# Hot hydrogen on Si(100): the assumption that every hot atom reacts

## Problem

Hydrogen atoms strike an initially clean Si(100) surface held at 600 K. The flux $\phi$ counts arriving atoms per adsorption site and unit time, and $\theta$ is the fraction of sites that are filled. The model has these premises:

- All sites are equivalent, and each holds at most one H atom.
- Every arriving atom enters a mobile, hot state and visits sites one after another. Each visit finds a filled site with probability $\theta$, independently of earlier visits.
- At an empty site the hot atom sticks with probability $p_s$. At a filled site it abstracts the adsorbed atom with probability $p_a$, and both leave as H$_2$.
- Adsorbed atoms leave by abstraction alone. The hot atom's walk is so short that $\theta$ stays constant during it.
- The ratio $r=p_a/p_s$ is constant, with $0<r<1$. Here $r=$ 0.3.

If a hot atom moves until it sticks or abstracts, the uptake curve is

$$\phi t=\frac{1-r}{1+r}\,\theta-\frac{2r}{(1+r)^2}\ln\left[1-(1+r)\theta\right].$$

(a) Derive this curve and mark the step at which "moves until it reacts" enters.

(b) Drop that assumption: at each visit, to either kind of site, the hot atom may return to the gas with probability $p_\ell$. Find the new uptake curve in terms of $\delta=p_\ell/p_s$.

(c) Find the relative increase in the exposure needed to reach a given coverage, and its limits.

(d) Find the first-order change of coverage at a given exposure, and its largest magnitude.

(e) Evaluate the corrections for the assumed value $\delta=$ 0.05.

## Solution

### (a) The curve and the place of the assumption (4 points)

In one visit the hot atom sticks with probability $p_s(1-\theta)$ and abstracts with probability $p_a\theta$. If nothing else ends the walk, it continues with probability

$$q=1-p_s(1-\theta)-p_a\theta .$$

**This is where the assumption enters:** $q$ contains no term for a return to the gas. Summing over the number $n$ of visits without reaction gives the probability that the atom finally sticks,

$$P_s=\sum_{n=0}^{\infty}p_s(1-\theta)\,q^n=\frac{p_s(1-\theta)}{p_s(1-\theta)+p_a\theta}=\frac{1-\theta}{1-(1-r)\theta}.$$

The same sum for abstraction gives

$$P_a=\frac{r\theta}{1-(1-r)\theta},$$

so that $P_s+P_a=1$: each arriving atom reacts. Sticking adds one adsorbed atom and abstraction removes one, hence

$$\frac{d\theta}{dt}=\phi\,(P_s-P_a)=\phi\,\frac{1-(1+r)\theta}{1-(1-r)\theta}.$$

Separation of variables calls for the integral of the inverse fraction, which splits as

$$\frac{1-(1-r)\theta}{1-(1+r)\theta}=\frac{1-r}{1+r}+\frac{2r}{1+r}\,\frac{1}{1-(1+r)\theta}.$$

Integration from $\theta=0$ at $t=0$ yields the stated curve. The logarithm diverges at

$$\theta_\infty=\frac{1}{1+r},$$

which is the saturation coverage. For the given $r$ it is 0.769.

### (b) The curve with loss to the gas (4 points)

The probability of continuing is now

$$q=1-p_s(1-\theta)-p_a\theta-p_\ell .$$

The geometric sums keep their numerators, while their common denominator gains $p_\ell$. After division by $p_s$,

$$P_s=\frac{1-\theta}{1-(1-r)\theta+\delta},\qquad P_a=\frac{r\theta}{1-(1-r)\theta+\delta},$$

and the atom returns to the gas with probability

$$P_\ell=\frac{\delta}{1-(1-r)\theta+\delta}.$$

These three probabilities add up to 1. A returning atom leaves $\theta$ unchanged, so

$$\frac{d\theta}{dt}=\phi\,\frac{1-(1+r)\theta}{1-(1-r)\theta+\delta}.$$

The numerator is the one found in (a). The saturation coverage is therefore independent of $\delta$: loss takes sticking and abstraction events away in equal proportion.

Compared with (a), the integrand for $\phi t$ gains the term $\delta/[1-(1+r)\theta]$. Define

$$G(\theta)=\frac{1-r}{1+r}\,\theta-\frac{2r}{(1+r)^2}\ln[1-(1+r)\theta],\qquad L(\theta)=-\frac{\ln[1-(1+r)\theta]}{1+r}.$$

Then

$$\boxed{\phi t=G(\theta)+\delta\,L(\theta)}$$

At fixed coverage the correction to the exposure is linear in $\delta$, with no higher terms.

### (c) Extra exposure at a given coverage (3 points)

The relative increase in exposure is $\delta L/G$. Since $G=\frac{1-r}{1+r}\theta+\frac{2r}{1+r}L$, it can be written as

$$\frac{\delta L}{G}=\delta\left[\frac{1-r}{1+r}\,\frac{\theta}{L}+\frac{2r}{1+r}\right]^{-1}.$$

The expansion

$$\frac{L}{\theta}=1+\frac{(1+r)\theta}{2}+\frac{(1+r)^2\theta^2}{3}+\dots$$

has positive coefficients, so $L/\theta$ rises with coverage. As $r<1$, the relative increase rises too. Its limits are

$$\frac{\delta L}{G}\to\delta\quad(\theta\to0),\qquad \frac{\delta L}{G}\to\frac{1+r}{2r}\,\delta\quad(\theta\to\theta_\infty).$$

The cause is visible in $P_\ell$. Because $r<1$, a filled site ends the walk by reaction less often than an empty one. On a fuller surface the hot atom makes more visits and has more chances to return to the gas.

### (d) Change of coverage at a given exposure (5 points)

Let $\theta_0$ be the coverage without loss at the exposure $\phi t$, so that $G(\theta_0)=\phi t$. Insert $\theta=\theta_0+\delta\,\theta_1$ into the boxed curve and keep terms of first order in $\delta$:

$$G'(\theta_0)\,\theta_1+L(\theta_0)=0 .$$

With $G'=[1-(1-r)\theta]/[1-(1+r)\theta]$ this gives

$$\theta_1=\frac{[1-(1+r)\theta_0]\,\ln[1-(1+r)\theta_0]}{(1+r)\,[1-(1-r)\theta_0]}.$$

The logarithm is negative for $0<\theta_0<\theta_\infty$, so loss lowers the coverage. To find the largest lowering, use the unfilled fraction of the saturation coverage, $u=1-(1+r)\theta_0$. Then $(1+r)[1-(1-r)\theta_0]=2r+(1-r)u$, and

$$\theta_1=\frac{u\ln u}{2r+(1-r)u}.$$

This vanishes at $u=1$ and for $u\to0$, and is negative in between. Setting the derivative to zero gives

$$2r(1+\ln u)+(1-r)u=0,\qquad\text{or}\qquad \ln u=-1-\kappa u,\quad \kappa=\frac{1-r}{2r}.$$

The function $\ln u+\kappa u$ increases with $u$, so there is one solution $u_*$, and it marks the largest lowering. Rewriting the condition as $\kappa u\,e^{\kappa u}=\kappa/e$ introduces the principal branch $W$ of the Lambert function, defined by $W(x)e^{W(x)}=x$:

$$u_*=\frac{W(\kappa/e)}{\kappa}.$$

Inserting $\ln u_*=-(1+\kappa u_*)$ into $\theta_1$ cancels the factor $1+\kappa u_*$ and leaves $\theta_1=-u_*/(2r)$. Hence

$$\boxed{|\Delta\theta|_{\max}=\frac{\delta}{1-r}\,W\!\left(\frac{1-r}{2er}\right)}$$

to first order in $\delta$. The exposure at which this occurs follows from $G$ written in terms of $u$:

$$\phi t_*=\frac{(1-r)(1-u_*)-2r\ln u_*}{(1+r)^2}=\frac{(1-r)(1-u_*)+2r+(1-r)u_*}{(1+r)^2}=\frac{1}{1+r}.$$

The largest first-order lowering thus occurs when the number of atoms that have arrived per site equals the saturation coverage.

### (e) Size of the correction (4 points)

All values below belong to the model with $r=$ 0.3 and the assumed $\delta=$ 0.05. Both ratios are held fixed at the surface temperature of 600 K, which does not enter the formulas in any other way.

**Exposure.** At the coverage $\theta=f\theta_\infty$ the two parts of the curve are

$$G=\frac{(1-r)f-2r\ln(1-f)}{(1+r)^2},\qquad \delta L=-\frac{\delta\ln(1-f)}{1+r}.$$

| $f=\theta/\theta_\infty$ | $G$, atoms per site | $\delta L$, atoms per site | Increase in % |
|---|---|---|---|
| 0.5 | 0.453 | 0.0267 | 5.88 |
| 0.9 | 1.19 | 0.0886 | 7.44 |
| 0.99 | 2.05 | 0.177 | 8.66 |

By the limits in (c), the increase starts at 5 % on the clean surface and tends to 10.8 % near saturation.

**Coverage.** The lowering is largest at $\phi t_*=$ 0.769 atoms per site. There the curve without loss gives $\theta_0=$ 0.562, and the first-order result is

$$\Delta\theta=\delta\,\theta_1=-\frac{\delta}{1-r}\,W\!\left(\frac{1-r}{2er}\right),$$

which equals −0.0224. This is a lowering by 3.98 % of $\theta_0$.

**Check against the full curve.** Solving $G(\theta)+\delta L(\theta)=\phi t_*$ numerically gives $\theta=$ 0.541, a change of −0.0215. The first-order formula overstates the magnitude of this change by 4.1 %.

**Condition on the loss.** If the coverage may be off by at most 0.01 at any exposure, the first-order formula requires

$$\delta\le\frac{(1-r)\,|\Delta\theta|_{\max}}{W\!\left(\frac{1-r}{2er}\right)},$$

which is 0.0223 for the given $r$. The assumed $\delta$ exceeds this bound.

The change of coverage $\Delta\theta$ caused by loss to the gas is plotted against the exposure $\phi t$ for $r=$ 0.3 and $\delta=$ 0.05, from the full uptake curve and to first order in $\delta$. The first-order result has its minimum at $\phi t_*$, where it lies slightly below the full change, and both fade as the surface approaches saturation. Over a middle range of exposures both curves lie below the horizontal line at $\Delta\theta=$ −0.0100, so the tolerance is exceeded there.

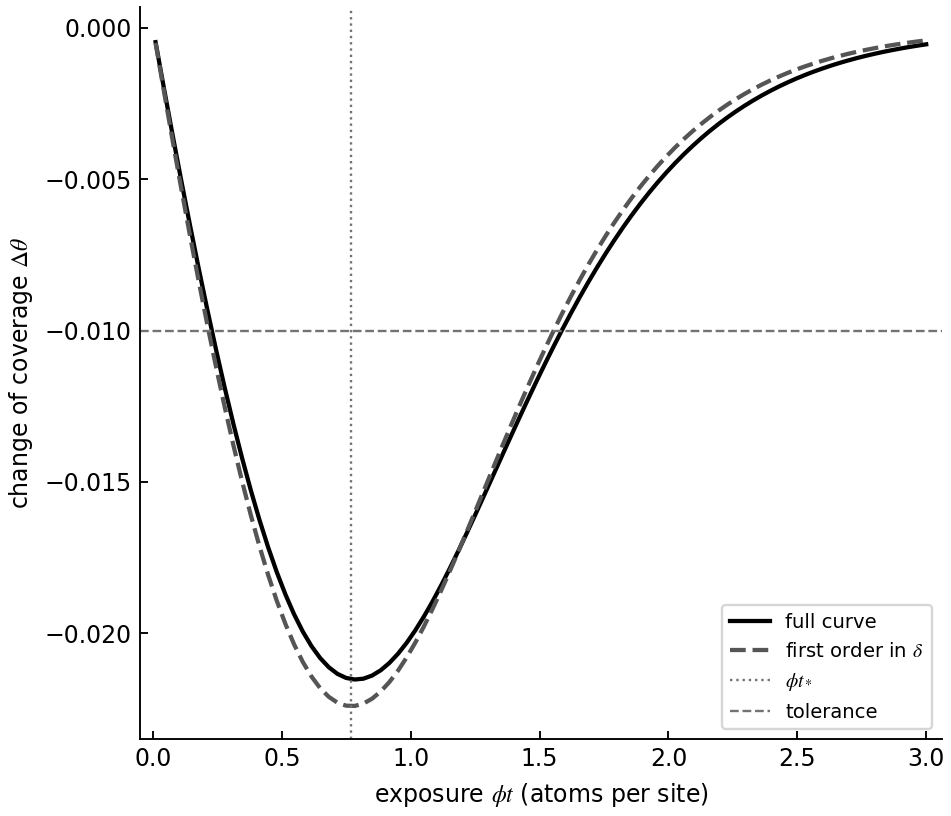

**Separating the two ratios.** The saturation coverage fixes $r=1/\theta_\infty-1$, whatever the loss. The initial slope of the uptake curve,

$$\left.\frac{d\theta}{d(\phi t)}\right|_{\theta=0}=\frac{1}{1+\delta},$$

fixes $\delta$. With the assumed loss the slope is 0.952, while the assumption that every hot atom reacts makes it 1.

**Result.** Dropping the assumption leaves the saturation coverage unchanged and delays the approach to it. In this model the coverage falls by at most 0.0224 to first order in $\delta$.